# Logarithmic structural relaxation from a flat barrier spectrum

An implanted amorphous layer is modelled here as a collection of sites that store heat and release it by thermally activated rearrangement. The layer stays amorphous: motion of the amorphous–crystalline interface and the heat of crystallisation lie outside the model. We seek the heat $Q(t)$ released after a time $t$ at constant temperature, which fixes how much of the stored heat is left when regrowth begins.

## The model and the result

Both derivations start from four premises.

1. Each site relaxes once, irreversibly and independently of the others, over a barrier $E$ that does not change with time.
2. The temperature $T$ is constant. All sites share one attempt rate $\nu$, and the barrier acts through the Boltzmann factor $e^{-E/k_BT}$, where $k_B$ is Boltzmann's constant.
3. The sites with barriers between $E$ and $E+dE$ store the heat $q\,dE$ per mole of atoms. The spectrum is flat: $q$ is constant for $0\le E\le E_m$ and zero outside this range.
4. At $t=0$ every site is unrelaxed.

The barrier sets how soon a site relaxes, whereas $q$ sets how much heat a slice of the spectrum gives up. Released heat is counted as positive, and the total available is $Q_\infty=qE_m$. If $f(E,t)$ is the relaxed fraction of the sites with barrier $E$, then

$$Q(t)=q\int_0^{E_m} f(E,t)\,dE. \tag{1}$$

Two dimensionless times describe the two edges of the spectrum:

$$x=\nu t,\qquad y=\nu t\,e^{-E_m/k_BT}. \tag{2}$$

The result to be derived is

$$Q(t)\simeq q\,k_BT\,\bigl[\ln(\nu t)+\gamma\bigr]\qquad\text{for } x\gg1 \text{ and } y\ll1, \tag{3}$$

where $\gamma$ = 0.5772 is Euler's constant. The first condition says that the lowest barriers have been crossed, and the second that relaxation has not yet reached the upper edge. Each route below also gives bounds on the error of Eq. (3).

## Route 1: integrating the rate equation

### One barrier

Let the sites with barrier $E$ obey first-order kinetics with the rate constant $r=\nu e^{-E/k_BT}$:

$$\frac{\partial f}{\partial t}=r\,(1-f),\qquad f(E,0)=0.$$

At constant temperature $r$ does not depend on time, so

$$f(E,t)=1-\exp\!\left(-x\,e^{-E/k_BT}\right). \tag{4}$$

### The sum over barriers

Insert Eq. (4) in Eq. (1) and change the variable to $u=x\,e^{-E/k_BT}$, for which $dE=-k_BT\,du/u$. The edge $E=0$ maps to $u=x$ and the edge $E=E_m$ maps to $u=y$. Therefore

$$\frac{Q}{qk_BT}=\int_y^x\frac{1-e^{-u}}{u}\,du=\mathrm{Ein}(x)-\mathrm{Ein}(y), \tag{5}$$

with the definition

$$\mathrm{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du.$$

To extract the logarithm, integrate by parts. The boundary term at zero vanishes because $u\ln u\to0$, which leaves

$$\mathrm{Ein}(x)=(1-e^{-x})\ln x-\int_0^x e^{-u}\ln u\,du.$$

Write the remaining integral as one from zero to infinity minus a tail. The complete integral is the derivative of the gamma function at 1:

$$\int_0^\infty e^{-u}\ln u\,du=\Gamma'(1)=-\gamma.$$

A second integration by parts gives the tail in terms of the exponential integral $\mathrm{E}_1$:

$$\int_x^\infty e^{-u}\ln u\,du=e^{-x}\ln x+\mathrm{E}_1(x),\qquad \mathrm{E}_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du.$$

The two terms in $e^{-x}\ln x$ cancel, so that

$$\mathrm{Ein}(x)=\ln x+\gamma+\mathrm{E}_1(x). \tag{6}$$

### The remainder

By Eqs. (5) and (6), $Q/(qk_BT)$ differs from $\ln x+\gamma$ by $\mathrm{E}_1(x)-\mathrm{Ein}(y)$. Replacing $1/u$ by its largest value $1/x$ in the integral for $\mathrm{E}_1$ shows that $0<\mathrm{E}_1(x)<e^{-x}/x$. The inequality $1-e^{-u}<u$ shows that $0<\mathrm{Ein}(y)<y$. Hence

$$-y<\frac{Q}{qk_BT}-(\ln x+\gamma)<\frac{e^{-x}}{x}. \tag{7}$$

Both bounds tend to zero for large $x$ and small $y$, which proves Eq. (3).

### The moving front and the end of the logarithm

Equation (4) depends on barrier and time through the combination $E-k_BT\ln x$. The profile $f$ therefore keeps its shape and moves to higher barriers by $k_BT\ln10$ for each decade of time. The relaxed fraction is 9/10 at $u=\ln10$ and 1/10 at $u=\ln(10/9)$, so the front between these points has the width

$$w=k_BT\,\ln\frac{\ln 10}{\ln(10/9)}.$$

According to Eq. (3), a sharp step would release the same heat if it stood at

$$E_f=k_BT\,[\ln(\nu t)+\gamma],\qquad Q\simeq qE_f. \tag{8}$$

The constant $\gamma$ thus places the equivalent step $\gamma k_BT$ above the barrier for which $rt=1$.

Differentiating Eq. (5) gives the released power:

$$\frac{dQ}{dt}=qk_BT\,\frac{e^{-y}-e^{-x}}{t}. \tag{9}$$

For $x\gg1$ and $y\ll1$ this becomes $qk_BT/t$. Once $y$ exceeds 1, the factor $e^{-y}$ cuts the power off. Applying Eq. (6) to both terms of Eq. (5), with $\ln(x/y)=E_m/k_BT$, gives

$$Q=qE_m-qk_BT\,[\mathrm{E}_1(y)-\mathrm{E}_1(x)],$$

so the heat saturates at $Q_\infty$ for $y\gg1$.

The full heat of Eq. (5) bends away from the straight line of Eq. (3) at both ends, as the plot of $Q/(qk_BT)$ against $x$ shows for a spectrum kept narrow, $E_m=6k_BT$, to bring both edges into view. Below $x=1$ it tends to zero while the logarithm turns negative, and beyond $y=1$ it levels off at $Q_\infty$ while the logarithm keeps rising. The two curves run together only between these marks, an interval that widens with $E_m/k_BT=\ln(x/y)$.

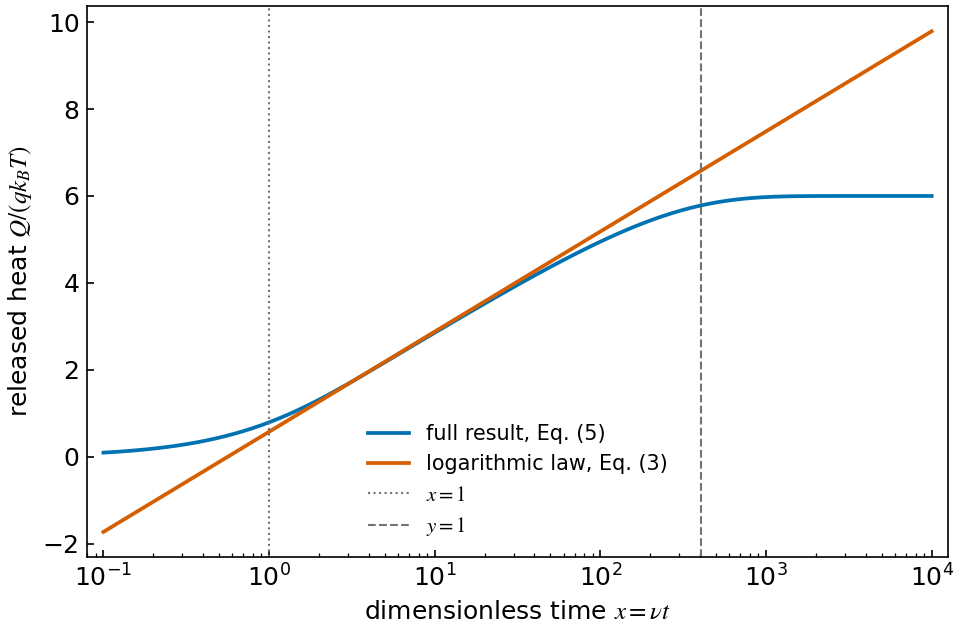

## Route 2: counting attempts

The second derivation uses probability and a finite sum in place of the rate equation. Each site makes discrete attempts to cross its barrier. Each attempt succeeds, independently of the others, with probability $p=e^{-E/k_BT}$, and attempts after the first success have no effect. The attempts arrive as a Poisson process of rate $\nu$, so their number $n$ in a time $t$ has the distribution

$$P_n=e^{-x}\,\frac{x^n}{n!}.$$

This distribution is the same for every barrier. We can therefore sum over barriers at fixed $n$ first and average over $n$ afterwards.

### The heat after a fixed number of attempts

A site survives $n$ attempts with probability $(1-p)^n$. Use $p$ as the variable in Eq. (1), with $dE=-k_BT\,dp/p$ and $p_m=e^{-E_m/k_BT}$. The heat $Q_n$ released after $n$ attempts is then given by

$$\frac{Q_n}{qk_BT}=\int_{p_m}^1\frac{1-(1-p)^n}{p}\,dp.$$

The integrand is a finite geometric series:

$$\frac{1-(1-p)^n}{p}=\sum_{j=1}^{n}(1-p)^{j-1}.$$

Integrated from 0 to 1, the term with index $j$ gives $1/j$. With the upper edge removed, the $j$-th attempt thus releases the heat $qk_BT/j$. Summing the terms and restoring the edge gives

$$\frac{Q_n}{qk_BT}=H_n-D_n,\qquad H_n=\sum_{j=1}^n\frac1j. \tag{10}$$

Here $H_n$ is the harmonic number, with $H_0=0$, and $D_n$ is the integral of the same series from 0 to $p_m$. Each of its $n$ terms lies between 0 and 1, so $0\le D_n\le np_m$.

### From the harmonic number to the logarithm

For $n\ge1$ the inequalities

$$\frac1{n+1}<\ln\!\left(1+\frac1n\right)<\frac1n$$

show that $H_n-\ln n$ decreases with $n$ while $H_n-\ln(n+1)$ increases. The difference between these sequences tends to zero, and their common limit is the definition of $\gamma$. It follows that $H_n<\ln(n+1)+\gamma<H_{n+1}$. Since $H_{n+1}=H_n+1/(n+1)$, we have for every $n\ge0$

$$\ln(n+1)+\gamma-\frac1{n+1}<H_n<\ln(n+1)+\gamma. \tag{11}$$

### The average over attempts

Let angle brackets denote the average with the weights $P_n$, so that $Q=\langle Q_n\rangle$. Two averages are needed:

$$\langle n\rangle=x,\qquad \left\langle\frac1{n+1}\right\rangle=\frac{e^{-x}}{x}\sum_{n=0}^\infty\frac{x^{n+1}}{(n+1)!}=\frac{1-e^{-x}}{x}<\frac1x.$$

The logarithm is concave, so Jensen's inequality gives $\langle\ln Z\rangle\le\ln\langle Z\rangle$ for a positive random variable $Z$. Apply it first to $Z=n+1$:

$$\langle\ln(n+1)\rangle\le\ln(x+1)<\ln x+\frac1x.$$

Then apply it to $Z=1/(n+1)$:

$$\langle\ln(n+1)\rangle\ge-\ln\left\langle\frac1{n+1}\right\rangle>\ln x.$$

Averaging Eq. (11) now places $\langle H_n\rangle$ within $1/x$ of $\ln x+\gamma$. The edge term satisfies $0\le\langle D_n\rangle\le xp_m=y$. The average of Eq. (10) therefore obeys

$$-\frac1x-y<\frac{Q}{qk_BT}-(\ln x+\gamma)<\frac1x. \tag{12}$$

Both bounds tend to zero for large $x$ and small $y$, which proves Eq. (3) a second time.

### Agreement of the routes

The Poisson average of the survival probability is

$$\langle(1-p)^n\rangle=e^{-x}\,e^{x(1-p)}=e^{-xp},$$

which reproduces Eq. (4). The two routes thus describe the same $Q(t)$ at every time, and removing the upper edge gives the identity $\langle H_n\rangle=\mathrm{Ein}(x)$. The table compares the integral, the sum and the logarithmic law, each as a value of $Q/(qk_BT)$.

| $x$ | Route 1: $\mathrm{Ein}(x)$ | Route 2: $\langle H_n\rangle$ | $\ln x+\gamma$ |
|---|---|---|---|
| 1 | 0.7966 | 0.7966 | 0.5772 |
| 3 | 1.6889 | 1.6889 | 1.6758 |
| 10 | 2.8798 | 2.8798 | 2.8798 |

## One year at room temperature

Consider a model of implanted amorphous Si stored at 300 K for one year of 365 days. We assume an attempt rate of 10¹³ s⁻¹, an upper edge of 2.5 eV and a total stored heat of 10 kJ/mol. All the results in this section belong to this model with its assumed parameters.

The stored heat density is 4 kJ/mol per eV of barrier, and $k_BT$ is 25.9 meV. After one year $x$ is 3.15 × 10²⁰ and $y$ is 3.2 × 10⁻²². By Eq. (12), the bracket in Eq. (3), whose value is 47.8, is then in error by less than 3.5 × 10⁻²¹. Equation (8) gives the following history.

| Age | Front $E_f$ (eV) | Heat $Q$ (kJ/mol) | Share of $Q_\infty$ (%) |
|---|---|---|---|
| 1 second | 0.789 | 3.16 | 31.6 |
| 1 hour | 1.00 | 4.00 | 40.0 |
| 1 day | 1.08 | 4.33 | 43.3 |
| 1 year | 1.24 | 4.94 | 49.4 |

The front is 79.7 meV wide and advances by 59.5 meV per decade, releasing 0.238 kJ/mol in each. With every site unrelaxed at $t=0$, the first second supplies 63.9% of the year's heat. A regrowth anneal that starts after the year finds 5.06 kJ/mol still stored.

For two ages $t_1$ and $t_2$ that both satisfy the conditions of Eq. (3), subtraction gives

$$Q(t_2)-Q(t_1)\simeq qk_BT\,\ln\frac{t_2}{t_1}. \tag{13}$$

Both $\nu$ and $\gamma$ drop out, so the slope of released heat against $\ln t$ determines $q$ without knowledge of the attempt rate. Between one hour and one year the model layer releases 0.939 kJ/mol.

If $q$, $\nu$ and $E_m$ are independent of temperature, an unrelaxed layer held at another temperature $T_a$ releases the same heat when its front reaches the same $E_f$. By Eq. (8) this takes the time

$$t_a=\nu^{-1}\exp\!\left(\frac{E_f}{k_BT_a}-\gamma\right).$$

At 500 K, where the conditions of Eq. (3) still hold at that time, 0.158 s releases as much heat as the year of storage.

## What each route assumes

**Both routes** use premises 1 to 4. Independence and fixed barriers allow each slice of the spectrum to be treated separately in Eq. (1). Flatness takes $q$ outside the integral. The Boltzmann factor then turns the uniform measure $dE$ into $du/u$ or $dp/p$, which is the source of the logarithm.

Both also put the lower edge at zero. If the spectrum starts at $E_0>0$, shifting the barrier origin in Eq. (4) replaces $\nu$ by $\nu e^{-E_0/k_BT}$ and leaves $y$ unchanged. The law becomes

$$Q\simeq qk_BT\,[\ln(\nu t)+\gamma]-qE_0$$

for $\nu t\,e^{-E_0/k_BT}\gg1$ and $y\ll1$. The absolute heat therefore depends on the lower edge, while the difference in Eq. (13) does not, provided both ages meet these conditions.

**Route 1** assumes a first-order rate equation, and hence exponential survival at each barrier. It treats $\nu$ as the prefactor of a rate constant and needs no picture of individual attempts. Euler's constant enters through $\Gamma'(1)$. In return for assuming the full time dependence, this route gives the remainder in closed form, the exponentially small upper bound in Eq. (7), and the power in Eq. (9).

**Route 2** assumes discrete, independent trials with success probability $e^{-E/k_BT}$, and an attempt count whose distribution does not depend on the barrier. Euler's constant enters as the limit of $H_n-\ln n$. The proof of Eq. (12) needs just two properties of the count: $\langle n\rangle\le x$ and $\langle1/(n+1)\rangle<1/x$.

Strictly periodic attempts, for which $n$ is the integer part of $\nu t$, have both properties because $n\le x<n+1$. Their survival probability falls in steps and does not obey the rate equation of Route 1, yet Eq. (12) still holds. The bounds of Route 2 are wider than those of Route 1, but they establish the same logarithm and the same constant $\gamma$ for both random and periodic attempts.